# Lattice sums and reduced properties of Mie crystals: limits and scaling

## Premises and results

Identical particles occupy an infinite Bravais lattice in $D$ dimensions, with $z$ nearest neighbours at distance $d$. They interact in pairs through the Mie potential

$$u(r)=\frac{\varepsilon}{n-m}\left[m\left(\frac{r_0}{r}\right)^n-n\left(\frac{r_0}{r}\right)^m\right],\qquad n>m>D .$$

The well has depth $\varepsilon$ at $r_0$, and $u$ vanishes at $\sigma=r_0(m/n)^{1/(n-m)}$. The lattice deforms by uniform dilation, and the particles are at rest until vibrations are introduced.

The energy $E$ and volume $V$ are taken per particle. The pressure is $P=-dE/dV$, the bulk modulus is $K=-V\,dP/dV$, and $K'=dK/dP$. A subscript 0 on a property of the crystal denotes the static state at $P=0$. For $D=2$, $V$ is an area, and $P$ and $K$ are forces per length. The lattice sums are

$$A_p=\sum_{j}\left(\frac{d}{r_j}\right)^p ,$$

where $r_j$ runs over the distances from one site to all others. The number of sites in a distant shell grows as $r^{D-1}dr$, so $A_p$ converges for $p>D$.

**Result 1.** The equilibrium spacing and energy are

$$\frac{d_0}{r_0}=\left(\frac{A_n}{A_m}\right)^{1/(n-m)},\qquad E_0=-\frac{\varepsilon}{2}\,A_m\left(\frac{A_m}{A_n}\right)^{m/(n-m)} .\tag{1}$$

For the 12-6 potential, $d_0/\sigma=(2A_{12}/A_6)^{1/6}$ and $E_0=-\varepsilon A_6^2/(2A_{12})$.

**Result 2.** With $x=d/d_0$, the reduced energy is independent of the lattice:

$$\frac{E}{|E_0|}=\varphi(x)=\frac{m\,x^{-n}-n\,x^{-m}}{n-m}.\tag{2}$$

**Result 3.** Two ratios depend on the exponents and the dimension, and are independent of the lattice:

$$\frac{K_0V_0}{|E_0|}=\frac{nm}{D^2},\qquad K_0'=\frac{n+m+2D}{D}.\tag{3}$$

They are $nm/9$ and $(n+m+6)/3$ in three dimensions, and $nm/4$ and $(n+m+4)/2$ in a monolayer. The 12-6 values follow.

| Quantity | Triangular, $D=2$ | fcc, $D=3$ |
|---|---|---|
| $V/d^D$ | $\sqrt3/2$ | $1/\sqrt2$ |
| $A_6$ | 6.37588 | 14.4539 |
| $A_{12}$ | 6.00981 | 12.1319 |
| $d_0/\sigma$ | 1.111 | 1.090 |
| $-E_0/\varepsilon$ | 3.38 | 8.61 |
| $K_0\sigma^D/\varepsilon$ | 56.9 | 75.2 |
| $K_0V_0/\lvert E_0\rvert$ | 18 | 8 |
| $K_0'$ | 11 | 8 |

**Result 4.** As $n\to\infty$, $E_0$ stays finite and $K_0$ grows in proportion to $n$. Under strong compression, $K/P\to(n+D)/D$. For the triangular layer, $|E_0|$ diverges as $(m-2)^{-n/(n-2)}$ when $m\to2$. In the models defined below, weak zero-point motion expands this layer in proportion to the inverse square root of the mass, and the misfit that a weak substrate corrugation can hold grows as the square root of its depth.

## The monolayer model and its dimensionless groups

A monolayer of CH₄ on graphite is modelled as a triangular lattice of spherical particles confined to a plane. Their mass is $M$ = 16 amu. They interact by a 12-6 potential with the assumed parameters $\varepsilon/k_B$ = 150 K and $\sigma$ = 3.7 Å. The substrate is a rigid periodic potential of depth $W$, whose minima form a triangular lattice with the graphite lattice constant $a$ = 2.461 Å (compiled room-temperature value, listed by Wikipedia). All monolayer numbers below are properties of this model.

The eight quantities $\varepsilon$, $\sigma$, $M$, $\hbar$, $k_BT$, $P$, $W$ and $a$ are built from mass, length and time. By Buckingham's theorem they form five independent groups:

$$\frac{P\sigma^D}{\varepsilon},\qquad \Lambda=\frac{\hbar}{\sigma\sqrt{M\varepsilon}},\qquad \frac{k_BT}{\varepsilon},\qquad \frac{W}{\varepsilon},\qquad \frac{a}{\sigma}.$$

When the first four vanish, $a$ drops out together with the substrate. Then $d_0/\sigma$, $E_0/\varepsilon$ and $K_0\sigma^D/\varepsilon$ are pure numbers fixed by $n$, $m$ and the lattice. The triangular column of the table gives

- $d_0$ = 4.112 Å and $V_0$ = 14.6 Å²,
- $|E_0|$ = 43.7 meV, or $|E_0|/k_B$ = 507 K,
- $K_0$ = 0.861 N/m.

In each section below, the groups that are not under discussion are set to zero.

## Proof of Results 1 to 3

Each pair is shared between two particles, so

$$E(d)=\frac12\sum_j u(r_j)=\frac{\varepsilon}{2(n-m)}\left[mA_n\left(\frac{r_0}{d}\right)^n-nA_m\left(\frac{r_0}{d}\right)^m\right].$$

The derivative with respect to $d$ vanishes when

$$A_n\left(\frac{r_0}{d_0}\right)^n=A_m\left(\frac{r_0}{d_0}\right)^m\equiv S .\tag{4}$$

Solving for $d_0$ gives the first part of (1). Inserting (4) into $E(d)$ gives $E=(\varepsilon S/2)\,\varphi(x)$. Since $\varphi(1)=-1$, it follows that $E_0=-\varepsilon S/2$, which proves (2) and the rest of (1). The 12-6 forms follow with $r_0=2^{1/6}\sigma$. Because $r_j\ge d$, the sum $A_p$ decreases with $p$, and hence $d_0<r_0$ and $|E_0|>z\varepsilon/2$.

The derivatives of (2) at the stationary point are

$$\varphi''(1)=nm,\qquad \varphi'''(1)=-nm(n+m+3),\tag{5}$$

so the point is a minimum. With $V=V_0x^D$, the operator $V\,d/dV$ equals $(x/D)\,d/dx$. Differentiating once and twice gives

$$\Pi\equiv\frac{P}{K_0}=\frac{D}{n-m}\left[x^{-n-D}-x^{-m-D}\right],\tag{6}$$

$$\frac{K}{K_0}=\frac{(n+D)x^{-n-D}-(m+D)x^{-m-D}}{n-m}=\frac{n+D}{D}\,\Pi+x^{-m-D},\tag{7}$$

with $K_0=nm|E_0|/(D^2V_0)$. The ratio of the $x$ derivatives of (7) and (6) at $x=1$ is

$$K_0'=\frac{(n+D)^2-(m+D)^2}{D(n-m)}=\frac{n+m+2D}{D},$$

which completes (3). The lattice enters (6) and (7) through the two scales $d_0$ and $K_0$ alone.

## Evaluation of the sums

**Triangular lattice.** The squared distances are $d^2(i^2+ij+j^2)$ with integers $i$ and $j$. By Dirichlet's theorem on binary quadratic forms, a positive integer $k$ has $6\sum_{l\mid k}\chi(l)$ such representations, where $\chi(l)=0,1,-1$ for $l\equiv0,1,2$ modulo 3. The sum therefore factorises into a Riemann zeta function and an $L$-series:

$$A_p=6\,\zeta(p/2)\,L(p/2),\qquad L(s)=\sum_{l\ge1}\frac{\chi(l)}{l^s}=\frac{1}{\Gamma(s)}\int_0^\infty\frac{t^{s-1}\,dt}{1+2\cosh t}.\tag{8}$$

The integral follows from $l^{-s}=\Gamma(s)^{-1}\int_0^\infty t^{s-1}e^{-lt}dt$ and a geometric series.

**Face-centred cubic lattice.** The sites are the integer triples with even sum, for which $d=\sqrt2$. The same representation of a power, applied to $r_j^2$, gives

$$A_p=\frac{2^{p/2}}{\Gamma(p/2)}\int_0^\infty t^{p/2-1}\left[\frac{\vartheta_+^3+\vartheta_-^3}{2}-1\right]dt,\qquad \vartheta_\pm=\sum_{k=-\infty}^{\infty}(\pm1)^ke^{-k^2t}.$$

For $t<1/4$ the bracket is evaluated from its leading Poisson-summed form, $\tfrac12(\pi/t)^{3/2}-1$.

## Limits of the exponents

In this section $\varepsilon$ and $r_0$ are held fixed.

**Steep repulsion.** As $n\to\infty$ at fixed $m$, $A_n-z$ falls exponentially. Expanding (1) in $1/n$ gives

$$\frac{d_0}{r_0}=1-\frac1n\ln\frac{A_m}{z}+O(n^{-2}),\qquad |E_0|=\frac{\varepsilon A_m}{2}\left[1+\frac mn\ln\frac{A_m}{z}+O(n^{-2})\right].$$

The spacing tends to $r_0$ and the energy to the attractive sum at that spacing. Equation (3) then makes $K_0$ proportional to $n$.

**Short range.** Let $m\to\infty$ at fixed $n/m$. With $z_2$ second neighbours at distance $\rho d$, the sums begin as $A_p=z+z_2\rho^{-p}+\dots$ Linearising (1) in the second-shell terms gives

$$|E_0|\simeq\frac{z\varepsilon}{2}\left[1+\frac{z_2}{z}\,\frac{n\rho^{-m}-m\rho^{-n}}{n-m}\right].$$

The limit is a count of nearest-neighbour bonds. For the triangular lattice, $z=z_2=6$ and $\rho=\sqrt3$. At $n=12$, $m=6$ the bond count gives $|E_0|/\varepsilon=3$ and the corrected form gives 3.22, against 3.38 from the full sums.

**Long range.** Put $m=2+\eta$ on the triangular lattice. In (8), $\zeta(1+\eta/2)=2/\eta+\gamma_E+O(\eta)$, where $\gamma_E$ is Euler's constant, and $L(1)=\pi/(3\sqrt3)$. Therefore

$$A_m=\frac{c_0}{\eta}+c_1+O(\eta),\qquad c_0=\frac{4\pi}{\sqrt3},\qquad c_1=6\left[\gamma_EL(1)+L'(1)\right].$$

Differentiating the integral in (8) gives $c_1$ = 3.430. Substitution into (1) yields

$$\frac{d_0}{r_0}\simeq\left(\frac{\eta A_n}{c_0}\right)^{1/(n-2)}\left[1+\frac{\eta}{n-2}\left(\frac{\ln(\eta A_n/c_0)}{n-2}-\frac{c_1}{c_0}\right)\right].$$

The spacing shrinks to zero with $\eta$. By (4), $|E_0|=(\varepsilon A_n/2)(r_0/d_0)^n$, which diverges as $\eta^{-n/(n-2)}$. The ratios (3) stay finite.

The crossover between long and short range is defined by $A_p=2z$, where the outer shells together contribute as much as the first. The two-term expansion places it at $p=2+c_0/(12-c_1)$ = 2.85, and the root of (8) is 2.88. The exponent 6 lies on the short-range side: the first shell supplies 94.1 % of $A_6$.

**Merging exponents.** For $n=m+\nu$ and $\nu\to0$, equation (2) tends to $\varphi=-x^{-m}(1+m\ln x)$. Give site $j$ the weight $(d/r_j)^m/A_m$ and let $\ell_j=\ln(r_j/d)$. The first two derivatives of $\ln A_p$ at $p=m$ are then $-\langle\ell\rangle$ and the variance of $\ell$, so

$$\ln\frac{d_0}{r_0}=-\langle\ell\rangle+\frac{\nu}{2}\operatorname{Var}\ell+O(\nu^2).$$

The limit is regular. The positive variance also shows that $\ln A_p$ is convex in $p$.

## Limits of the pressure

**Small pressure.** Integrating $d\ln V=-dP/K$ with $K=K_0+K_0'P+\dots$ gives

$$\frac{V}{V_0}=1-\Pi+\frac{1+K_0'}{2}\,\Pi^2+O(\Pi^3).$$

The linear regime requires $|\Pi|\ll1/K_0'$, since at that scale the first-order change of the modulus equals $K_0$. For the monolayer the scale is $K_0/11$ = 0.0783 N/m.

**Large pressure.** Define $y=[D/((n-m)\Pi)]^{1/(n+D)}$. Equation (6) becomes $x=y\,(1-x^{n-m})^{1/(n+D)}$, and one iteration gives

$$x\simeq y\left[1-\frac{y^{n-m}}{n+D}\right],\qquad \frac KP\simeq\frac{n+D}{D}+\frac{n-m}{D}\,y^{n-m}.$$

The second relation follows from (7). For the 12-6 monolayer, the slope $K'$ goes from 11 at zero pressure to 7 in this limit.

The expansion parameter is the ratio $x^{n-m}$ of the attractive to the repulsive pressure. Setting it to 1/2 defines the crossover

$$\Pi_\times=\frac{D}{n-m}\,2^{(m+D)/(n-m)}.$$

For the monolayer, $\Pi_\times$ = 0.840, or $P$ = 0.723 N/m.

**Tension.** The modulus (7) vanishes at the spinodal point

$$x_s=\left(\frac{n+D}{m+D}\right)^{1/(n-m)},\qquad \Pi_s=-\frac{D}{n+D}\,x_s^{-m-D}.$$

Beyond it $K<0$, so $-K_0\Pi_s$ is the largest tension that a uniformly dilated lattice supports. The monolayer has $x_s$ = 1.098 and a largest tension of 0.0583 N/m.

## Limits of mass and temperature

Vibrations of the triangular layer are treated in the quasi-harmonic Einstein model. Each particle oscillates harmonically in the plane while the others are held at their sites, and the frequency $\omega$ depends on the spacing.

Sixfold symmetry makes the restoring force isotropic, so $M\omega^2=\tfrac12\sum_j\nabla^2u(r_j)$. In the plane, $\nabla^2r^{-p}=p^2r^{-p-2}$. With (4) and $B_p=A_{p+2}/A_p$,

$$M\omega^2=\frac{nm|E_0|}{(n-m)d_0^2}\left[nB_nx^{-n-2}-mB_mx^{-m-2}\right].\tag{9}$$

Convexity of $\ln A_p$ gives $B_n>B_m$, so the frequency $\omega_0$ at $x=1$ is real. Write $g(x)=\omega/\omega_0$. The Grüneisen parameter at $x=1$ is

$$\gamma=-\frac{d\ln\omega}{d\ln V}=-\frac{g'(1)}{2}=\frac{n(n+2)B_n-m(m+2)B_m}{4(nB_n-mB_m)}.$$

The free energy per particle is $F=E+2k_BT\ln[2\sinh(\hbar\omega/2k_BT)]$. It is stationary in $x$ when

$$|E_0|\,\varphi'(x)=-U\,\frac{g'(x)}{g(x)},\qquad U=\hbar\omega\coth\frac{\hbar\omega}{2k_BT}.\tag{10}$$

Define $\lambda=\hbar\omega_0/|E_0|$ and $\theta=\hbar\omega_0/k_B$. By (9), $\lambda$ is proportional to $\Lambda$, with the factor 4.23 for the 12-6 layer. The monolayer has $\Lambda$ = 0.0384, $\lambda$ = 0.163, $\theta$ = 82.5 K and $\gamma$ = 4.88.

**Heavy particles.** To first order in $U/|E_0|$, equations (5) and (10) give the expansion

$$x-1=\delta_0\coth\frac{\theta}{2T},\qquad \delta_0=\frac{2\gamma\lambda}{nm}.\tag{11}$$

Thus $\delta_0\propto M^{-1/2}$. At $T=0$, minimising $F/|E_0|=\varphi+\lambda g$ to second order gives

$$\frac{F}{|E_0|}=-1+\lambda-\frac{2\gamma^2}{nm}\lambda^2+O(\lambda^3).$$

For the monolayer, $\delta_0$ = 2.21 %, and the numerical solution of (10) at $T=0$ gives 2.38 %.

**Light particles.** At $T=0$, equation (10) reads $\lambda=-\varphi'/g'$. By (9), $g'<0$ wherever $\omega$ is real, so a solution needs $x>1$. The right side vanishes at $x=1$. It vanishes again where $\omega$ reaches zero, because $g'$ diverges there. Between these points it has a maximum $\lambda_c$, above which the model has no stationary spacing.

For the 12-6 layer, $\lambda_c$ = 0.449, or $\Lambda_c$ = 0.106. With the assumed $\varepsilon$ and $\sigma$ this corresponds to a mass of 2.10 amu.

**Low and high temperature.** The two expansions of (11) are

$$x-1\simeq\delta_0\left(1+2e^{-\theta/T}\right)\quad(T\ll\theta),$$

$$x-1\simeq\frac{4\gamma k_BT}{nm|E_0|}\left(1+\frac{\theta^2}{12T^2}\right)\quad(T\gg\theta).$$

The leading high-temperature term contains neither $\hbar$ nor $M$. The two leading terms cross at $T=\theta/2$, which is 41.3 K for the monolayer.

Since $U>2k_BT$, a solution of (10) requires

$$\frac{k_BT}{|E_0|}<\tau_c=\max_x\left(-\frac{\varphi'g}{2g'}\right).$$

For the 12-6 layer, $\tau_c$ = 0.0934, which bounds the temperature of the model monolayer by 47.4 K. This bound lies below $\theta$, so the stationary branch of this monolayer ends before the regime $T\gg\theta$ is reached.

## Limits of corrugation and misfit

The substrate potential is taken as

$$U_s(\mathbf r)=-\frac W3\sum_{i=1}^3\cos(\mathbf G_i\cdot\mathbf r),\qquad W>0,$$

where the $\mathbf G_i$ are three shortest reciprocal vectors of the substrate that sum to zero. Two rigid, static states with the same number of particles are compared, each free to take its own area.

- The **floating** layer has spacing $d_0$, and none of the $\mathbf G_i$ belongs to its reciprocal lattice. The cosines average to zero, and its energy is $E_0$.
- The **registered** layer has the $\sqrt3\times\sqrt3$ structure, with spacing $\sqrt3\,a$ and every particle in a minimum. Its energy is $|E_0|\varphi(1+f)-W$, where $f=\sqrt3\,a/d_0-1$ is the misfit.

With $w=W/|E_0|$, the registered state is the lower of the two when

$$w>w_c=1+\varphi(1+f)=\frac{nm}{2}f^2\left[1-\frac{n+m+3}{3}f+O(f^2)\right].\tag{12}$$

The expansion uses (5). For the 12-6 potential the closed form is $w_c=[1-(1+f)^{-6}]^2$.

**Weak corrugation.** Inverting (12) gives a window $f_-<f<f_+$ with

$$f_\pm=\pm\sqrt{\frac{2w}{nm}}+\frac{n+m+3}{3nm}\,w+O(w^{3/2}).$$

Its width grows as $W^{1/2}$. The correction shifts it towards positive misfit, because stretching costs less than an equal compression.

The window widens with $w$ and leans towards positive misfit in the plot of the 12-6 threshold $w_c$ against $f$, where the registered state is the lower one above the closed-form curve and the floating state below it. The quadratic term of (12) misses this asymmetry, and the cubic term restores it at small $|f|$. The vertical line marks the misfit of the model monolayer, $f$ = 0.0365.

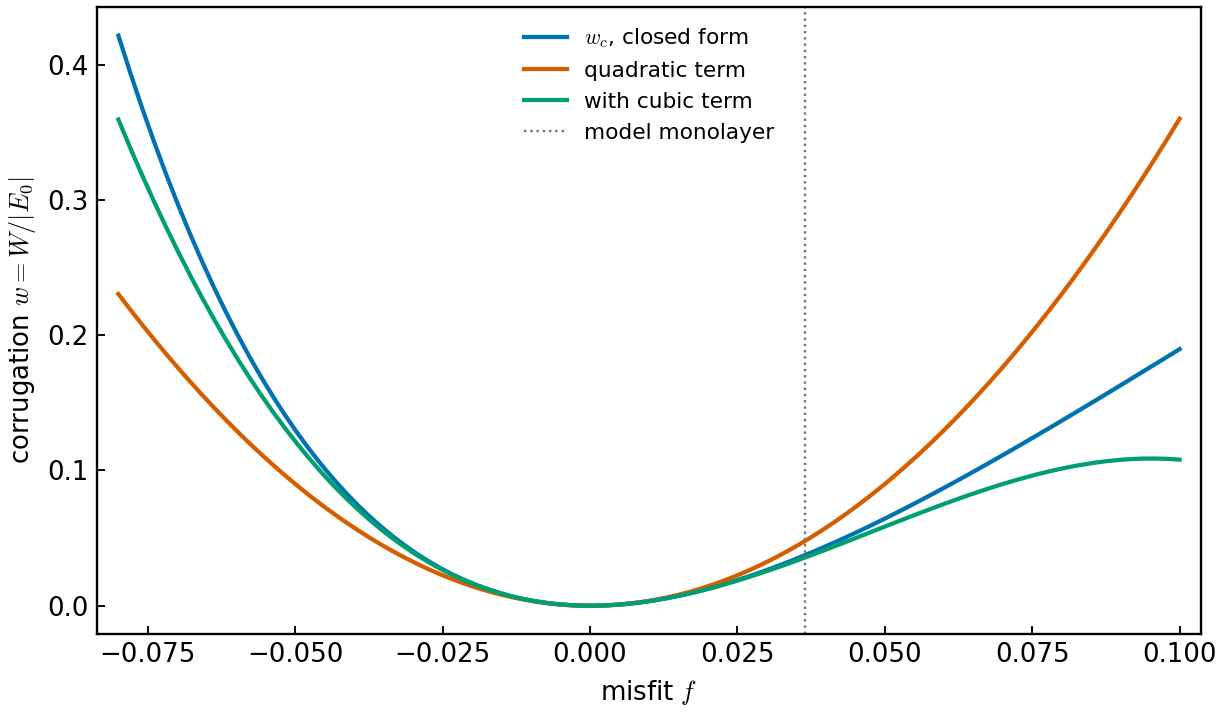

**Strong corrugation.** For $x>1$, $\varphi$ rises from $-1$ towards zero. The upper edge $f_+$ therefore moves to infinity as $w\to1$, which marks the crossover between the two regimes. The lower edge solves $\varphi(1+f_-)=w-1$. With $y_w=[m/((n-m)(w-1))]^{1/n}$, one iteration for $w\gg1$ gives

$$1+f_-\simeq y_w\left(1-\frac{y_w^{\,n-m}}{m}\right).$$

The smallest spacing that can be held thus falls as $W^{-1/n}$.

**The monolayer.** The registered spacing is 4.263 Å, so $f$ = 3.65 %. This is smaller than the spinodal strain $x_s-1$, and the registered layer has $K>0$. The closed form gives $w_c$ = 0.0375, or $W_c/k_B$ = 19.0 K. The quadratic term of (12) gives 24.4 K, and including the cubic term gives 18.1 K. The threshold depends on the assumed $\sigma$ through $f$ and vanishes at $\sigma$ = 3.835 Å.

## Crossovers of the 12-6 monolayer

| Parameter | Criterion | Reduced value | Value in the model |
|---|---|---|---|
| Pressure | end of the linear regime | $\Pi=1/11$ | 0.0783 N/m |
| Pressure | attraction half of repulsion | $\Pi$ = 0.840 | 0.723 N/m |
| Tension | $K=0$ | $-\Pi$ = 0.0677 | 0.0583 N/m |
| Mass | end of the branch at $T=0$ | $\lambda$ = 0.449 | 2.10 amu |
| Temperature | leading low- and high-temperature terms of (11) equal | $T/\theta=1/2$ | 41.3 K |
| Temperature | upper bound on the branch | $k_BT/\lvert E_0\rvert$ = 0.0934 | 47.4 K |
| Corrugation | registered and floating energies equal | $w$ = 0.0375 | $W/k_B$ = 19.0 K |